\section*{Residual entropy of frozen ortho--para mixtures: H$_2$, D$_2$ and HD}

A third-law entropy is obtained by integrating measured heat over temperature, starting from a cold solid. If the solid keeps a disorder that the integration does not register, the result is too small. The problems below count that disorder for molecular hydrogen.

\paragraph{Conventions.} Entropies are molar, and $R$ is the gas constant. The symbol $S$ includes nuclear spin. With $g$ the number of nuclear spin states of one molecule, the \emph{practical} entropy is
\begin{equation}
S_{\mathrm{pr}} = S - R\ln g .
\label{eq:practical}
\end{equation}
The molecules are rigid rotors with levels $E_J = k\theta J(J+1)$ of degeneracy $2J+1$, and $t = T/\theta$ is the reduced temperature. The fraction of molecules with odd $J$ is $x$. The numbers of nuclear spin states that go with odd and even $J$ are $g_{\mathrm o}$ and $g_{\mathrm e}$.

\paragraph{Premises.}
\begin{enumerate}
\item In H$_2$ and D$_2$, molecules do not change between odd and even $J$ during the measurement. Within each class the rotation is in thermal equilibrium.
\item The lowest measuring temperature $T_0$ satisfies $T_0 \ll \theta$. At the same time $kT_0$ is much larger than any splitting of the $J=1$ triplet or of the nuclear spin states.
\item The two classes are distributed at random over the sites of the solid, and they form an ideal mixture in the gas.
\item The extrapolation from $T_0$ to zero accounts for the lattice vibrations and adds nothing for the degenerate states in premise 2.
\item At the upper temperature $T \gg \theta$ the substance is an ideal gas. Translation and vibration contribute the same amount $S_{\mathrm{tv}}$ for both classes.
\end{enumerate}

\subsection*{Problem 1. Which spin states go with which $J$?}

The electronic ground state and the vibrational states are symmetric under exchange of the nuclei. The proton has spin $1/2$ and the deuteron has spin 1. Find $g_{\mathrm o}$ and $g_{\mathrm e}$ for H$_2$ and D$_2$.

\paragraph{Solution.} A nucleus of spin $i$ has $m = 2i+1$ states, so a pair has $m^2$ product states. The $m$ products with equal labels are symmetric. Each of the $m(m-1)/2$ pairs of unequal labels gives one symmetric and one antisymmetric combination. Hence
\begin{equation}
g_{\mathrm{sym}} = \frac{m(m+1)}{2}, \qquad g_{\mathrm{anti}} = \frac{m(m-1)}{2}.
\end{equation}
This gives 3 and 1 for two protons, and 6 and 3 for two deuterons.

Exchange of the nuclei reverses the molecular axis and multiplies the rotational function by $(-1)^J$. Protons are fermions, so the total function is antisymmetric and odd $J$ goes with the symmetric spin states. Deuterons are bosons, so odd $J$ goes with the antisymmetric ones:
\begin{equation}
\mathrm{H_2}:\; g_{\mathrm o}=3,\; g_{\mathrm e}=1; \qquad
\mathrm{D_2}:\; g_{\mathrm o}=3,\; g_{\mathrm e}=6 .
\label{eq:g}
\end{equation}
The name \emph{ortho} belongs to the class with more spin states. The odd-$J$ class is therefore ortho in H$_2$ and para in D$_2$.

\subsection*{Problem 2. What composition is frozen in?}

Find the equilibrium fraction $x$ for $t \to \infty$, and the rotational entropy of each class in that limit.

\paragraph{Solution.} The rotational sum of one class is
\begin{equation}
q = \sum_J (2J+1)\,e^{-J(J+1)/t},
\label{eq:q}
\end{equation}
with $J$ restricted to odd values for $q_{\mathrm o}$ and to even values for $q_{\mathrm e}$. Put $y = J/\sqrt t$. Successive terms of one class lie $\Delta y = 2/\sqrt t$ apart, so for large $t$ either sum becomes an integral:
\begin{equation}
q \to \frac{t}{2}\int_0^\infty 2y\,e^{-y^2}\,dy = \frac t2 .
\end{equation}
The mean rotational energy divided by $kT$ tends to
\begin{equation}
\int_0^\infty 2y^3 e^{-y^2}\,dy = 1 .
\end{equation}
The entropy of a class is $R$ times the sum of $\ln q$ and this energy ratio. Both classes therefore share the limit
\begin{equation}
s_{\mathrm o} = s_{\mathrm e} = s = R\left[\ln\frac t2 + 1\right].
\label{eq:s}
\end{equation}

At equilibrium the classes are populated in the ratio $g_{\mathrm o}q_{\mathrm o} : g_{\mathrm e}q_{\mathrm e}$. For equal rotational sums this gives
\begin{equation}
x_{\mathrm n} = \frac{g_{\mathrm o}}{g_{\mathrm o}+g_{\mathrm e}} = \frac{g_{\mathrm o}}{g},
\label{eq:normal}
\end{equation}
which is $3/4$ for H$_2$ and $1/3$ for D$_2$. A sample with this composition is called \emph{normal}.

At $t = 0.5$, equilibrium H$_2$ would have an odd-$J$ fraction of 0.142. Under premise 1, normal H$_2$ cooled to that temperature still has $3/4$.

\subsection*{Problem 3. How much entropy is left at $T_0$?}

Find the entropy $S_0$ of the degenerate states and of the mixing at $T_0$, for any frozen $x$.

\paragraph{Solution.} By premise 2 each odd-$J$ molecule is in $J=1$, with 3 rotational and $g_{\mathrm o}$ spin states. Each even-$J$ molecule is in $J=0$, with 1 rotational and $g_{\mathrm e}$ spin states. For $N$ molecules on $N$ sites the number of arrangements is
\begin{equation}
W = \frac{N!}{(xN)!\,[(1-x)N]!}\,(3g_{\mathrm o})^{xN}\, g_{\mathrm e}^{(1-x)N}.
\end{equation}
Stirling's formula for large $N$ turns $k\ln W$, taken per mole, into
\begin{equation}
\begin{split}
S_0 = {}& -R\,[x\ln x + (1-x)\ln(1-x)] \\
& + xR\ln(3g_{\mathrm o}) + (1-x)R\ln g_{\mathrm e} .
\end{split}
\label{eq:S0}
\end{equation}
For H$_2$, where $3g_{\mathrm o}=9$ and $g_{\mathrm e}=1$, this becomes
\begin{equation}
S_0(\mathrm{H_2}) = -R\,[x\ln x + (1-x)\ln(1-x)] + xR\ln 9 .
\end{equation}

\subsection*{Problem 4. What does the normal composition give?}

Evaluate $S_0$ for normal H$_2$ and normal D$_2$, and separate the rotational part from the rest.

\paragraph{Solution.} Insert $x = g_{\mathrm o}/g$ and $1-x = g_{\mathrm e}/g$ into the mixing term of \eqref{eq:S0}:
\begin{equation}
-R\,[x\ln x+(1-x)\ln(1-x)] = R\ln g - xR\ln g_{\mathrm o} - (1-x)R\ln g_{\mathrm e}.
\end{equation}
The last two terms cancel the spin terms of \eqref{eq:S0}. What remains is
\begin{equation}
S_0 = R\ln g + x_{\mathrm n}R\ln 3 .
\label{eq:S0n}
\end{equation}
Mixing and spin degeneracy together make up $R\ln g$, the spin entropy of independent nuclei. The second term comes from the three orientations of $J=1$. For the two gases,
\begin{align}
S_0(\mathrm{H_2}) &= R\ln 4 + \tfrac34 R\ln 3 = 18.4\ \mathrm{J\,mol^{-1}\,K^{-1}},\\
S_0(\mathrm{D_2}) &= R\ln 9 + \tfrac13 R\ln 3 = 21.3\ \mathrm{J\,mol^{-1}\,K^{-1}}.
\end{align}

In H$_2$ the mixing term alone is 4.68 J\,mol$^{-1}$\,K$^{-1}$. It must not be added to the shortfall found below, because subtracting $R\ln 4$ has already removed it.

\subsection*{Problem 5. By how much is the calorimetric entropy too small?}

The calorimetric entropy $S_{\mathrm{cal}}$ is the integral of $dQ_{\mathrm{rev}}/T$ up to $T$, with the extrapolation of premise 4. Compare it with the practical entropy of the normal gas.

\paragraph{Solution.} At fixed $x$ the heating path is reversible, so $S_{\mathrm{cal}} = S(T) - S_0$. The entropy of the gas with frozen composition is
\begin{equation}
\begin{split}
S(T) = {}& S_{\mathrm{tv}} - R\,[x\ln x+(1-x)\ln(1-x)] \\
& + x\,(R\ln g_{\mathrm o}+s_{\mathrm o}) + (1-x)(R\ln g_{\mathrm e}+s_{\mathrm e}) .
\end{split}
\end{equation}
Subtracting \eqref{eq:S0} removes the mixing and spin terms:
\begin{equation}
S_{\mathrm{cal}} = S_{\mathrm{tv}} + x\,(s_{\mathrm o} - R\ln 3) + (1-x)\,s_{\mathrm e}
= S_{\mathrm{tv}} + s - xR\ln 3 ,
\label{eq:cal}
\end{equation}
where the last step uses \eqref{eq:s}. For the normal gas the mixing and spin terms add up to $R\ln g$, as in Problem 4. Its practical entropy is therefore $S_{\mathrm{pr}} = S_{\mathrm{tv}} + s$, and the shortfall is
\begin{equation}
\Delta \equiv S_{\mathrm{pr}} - S_{\mathrm{cal}} = xR\ln 3 .
\label{eq:short}
\end{equation}
This holds for any frozen $x$. The normal compositions give
\begin{align}
\Delta(\mathrm{H_2}) &= \tfrac34R\ln 3 = 6.85\ \mathrm{J\,mol^{-1}\,K^{-1}},\\
\Delta(\mathrm{D_2}) &= \tfrac13R\ln 3 = 3.04\ \mathrm{J\,mol^{-1}\,K^{-1}}.
\end{align}

The rotor sums allow a direct check. For normal H$_2$ at $t = 10$, the practical rotational entropy is 21.70 J\,mol$^{-1}$\,K$^{-1}$. Integrating the rotational heat capacities of the two frozen classes, weighted $3/4$ and $1/4$, gives 14.84 J\,mol$^{-1}$\,K$^{-1}$. The difference is $\Delta(\mathrm{H_2})$.

The subtraction in \eqref{eq:short} is shown in the figure for the rotational part of normal H$_2$, with $x$ frozen at $3/4$: the practical entropy and the integral of the heat capacities are plotted against $t$. The gap $\Delta(\mathrm{H_2})$ is already present at the cold end, where the odd-$J$ molecules are all in $J=1$, and it keeps the same height as both curves rise.

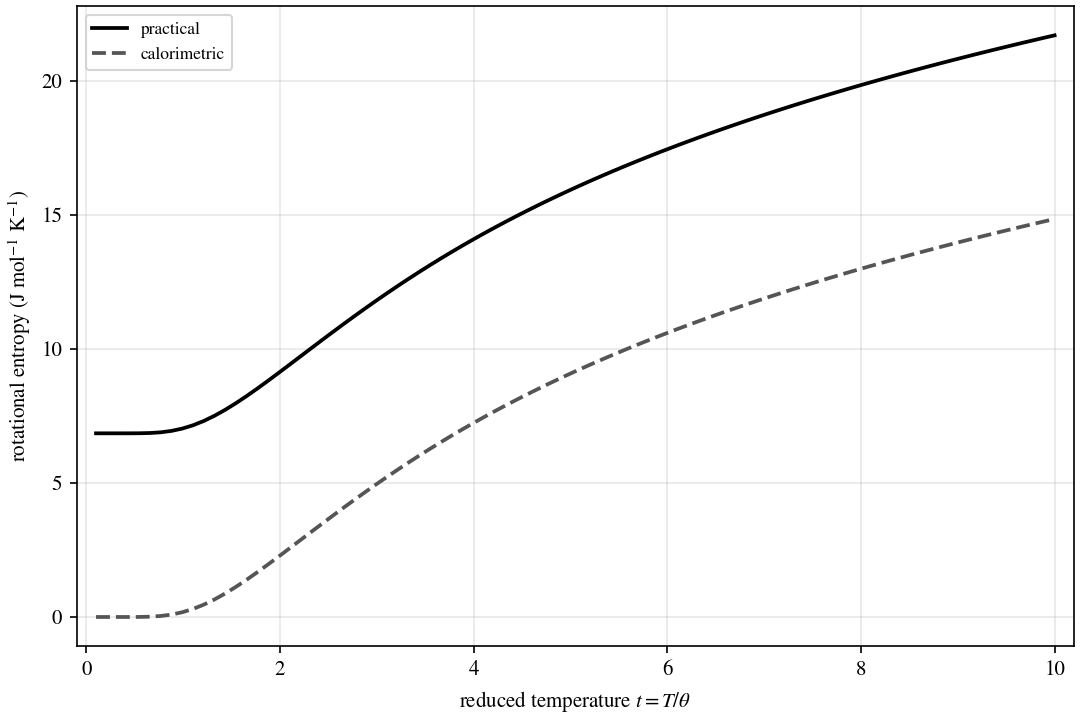

\subsection*{Problem 6. What happens in HD?}

(a) Show that the forces of neighbouring molecules can take HD from $J=1$ to $J=0$ without acting on a nuclear spin. (b) Find $S_0$ and $\Delta$, assuming that the rotation of HD stays in thermal equilibrium during cooling. (c) Decide whether the two ends of the molecule add an orientational term $R\ln 2$. (d) Find the $\Delta$ that would follow if odd and even $J$ were frozen in HD as well.

\paragraph{Solution.} (a) In the Born--Oppenheimer approximation the electron cloud is symmetric about the midpoint of the bond, whereas the molecule rotates about its centre of mass. Let $r$ be the bond length and $\mathbf u$ the unit vector from H to D. The midpoint then lies at
\begin{equation}
\mathbf R_{\mathrm{mid}} = \mathbf R_{\mathrm{cm}} - \delta\,\mathbf u, \qquad
\delta = \frac r2\,\frac{m_{\mathrm D}-m_{\mathrm H}}{m_{\mathrm D}+m_{\mathrm H}} .
\end{equation}
A potential $V(\mathbf R_{\mathrm{mid}})$ set up by the neighbours therefore contains the term $-\delta\,\mathbf u\cdot\nabla V$. With the polar axis along $\nabla V$ this term is proportional to $\cos\vartheta$, and
\begin{equation}
\langle J{=}0,M{=}0\,|\cos\vartheta|\,J{=}1,M{=}0\rangle = \frac{1}{\sqrt3} \neq 0 .
\end{equation}
The coupling is present wherever $\nabla V\neq 0$, and it leaves the spins untouched. For equal masses $\delta=0$ and the term vanishes.

(b) The nuclei of HD are different particles, so no exchange symmetry ties the spin states to $J$. Each rotational state goes with all $g = 2\cdot 3 = 6$ spin states, and there are no spin isomers. At $T_0\ll\theta$ a rotation in equilibrium is in $J=0$, which is a single state. Hence
\begin{equation}
S_0(\mathrm{HD}) = R\ln 6 = 14.9\ \mathrm{J\,mol^{-1}\,K^{-1}}, \qquad \Delta(\mathrm{HD}) = 0 .
\end{equation}
All of $S_0$ is nuclear spin entropy, and \eqref{eq:practical} removes it. In the rotor model at $t=10$, the practical rotational entropy is 27.46 J\,mol$^{-1}$\,K$^{-1}$ and the integral of the heat capacity gives 27.46 J\,mol$^{-1}$\,K$^{-1}$.

(c) No. A term $R\ln 2$ would require two distinct low-lying states per molecule, one for each direction of the axis. The $J=0$ function is constant over all directions. It contains H--D and D--H with equal amplitude within one state, and one state contributes $R\ln 1=0$.

(d) For $t\to\infty$ half of the molecules have odd $J$, because both rotational sums tend to $t/2$ and both classes have 6 spin states. Freezing them with $x=1/2$ would leave, by \eqref{eq:S0} with $g_{\mathrm o}=g_{\mathrm e}=6$,
\begin{equation}
S_0' = R\ln 2 + R\ln 6 + \tfrac12R\ln 3 .
\end{equation}
The shortfall would be $\Delta' = R\ln2+\tfrac12R\ln3 = 10.3$ J\,mol$^{-1}$\,K$^{-1}$. Here the mixing term survives the subtraction of $R\ln g$, since both classes of HD carry the full set of spin states. The result $\Delta(\mathrm{HD})=0$ thus rests on the relaxation assumed in (b).

The three molecules compare as follows, in J\,mol$^{-1}$\,K$^{-1}$:

\begin{center}
\begin{tabular}{lccc}
 & $S_0$ & $R\ln g$ & $\Delta$ \\
\hline
normal H$_2$ & 18.4 & 11.5 & 6.85 \\
normal D$_2$ & 21.3 & 18.3 & 3.04 \\
HD & 14.9 & 14.9 & 0 \\
\end{tabular}
\end{center}

\subsection*{Problem 7. What does this do to an equilibrium constant of HD?}

The equilibrium constant of
\begin{equation}
\mathrm{H_2 + D_2 \rightleftharpoons 2\,HD}
\end{equation}
is calculated from the correct reaction enthalpy and from uncorrected calorimetric entropies. The temperature is high compared with $\theta$ of all three molecules. Find the error.

\paragraph{Solution.} Practical entropies may be used on both sides, because the spin terms cancel:
\begin{equation}
2R\ln 6 - R\ln 4 - R\ln 9 = 0 .
\end{equation}
Each calorimetric entropy is $S_{\mathrm{pr}}-\Delta$. The reactants enter with a minus sign, so their shortfalls raise the calculated reaction entropy:
\begin{equation}
\begin{split}
\Delta_{\mathrm r}S_{\mathrm{cal}} - \Delta_{\mathrm r}S
&= \Delta(\mathrm{H_2})+\Delta(\mathrm{D_2})-2\Delta(\mathrm{HD}) \\
&= \tfrac{13}{12}R\ln 3 = 9.90\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\end{split}
\end{equation}
From $\ln K = -\Delta_{\mathrm r}H/(RT)+\Delta_{\mathrm r}S/R$ it follows that
\begin{equation}
\frac{K_{\mathrm{cal}}}{K} = 3^{13/12} = 3.29 .
\end{equation}
The uncorrected data overstate the equilibrium constant by this factor at every temperature that meets the premises. The cure is to add $\tfrac34R\ln3$ to the calorimetric entropy of normal H$_2$ and $\tfrac13R\ln3$ to that of normal D$_2$. The entropy of HD is left as measured.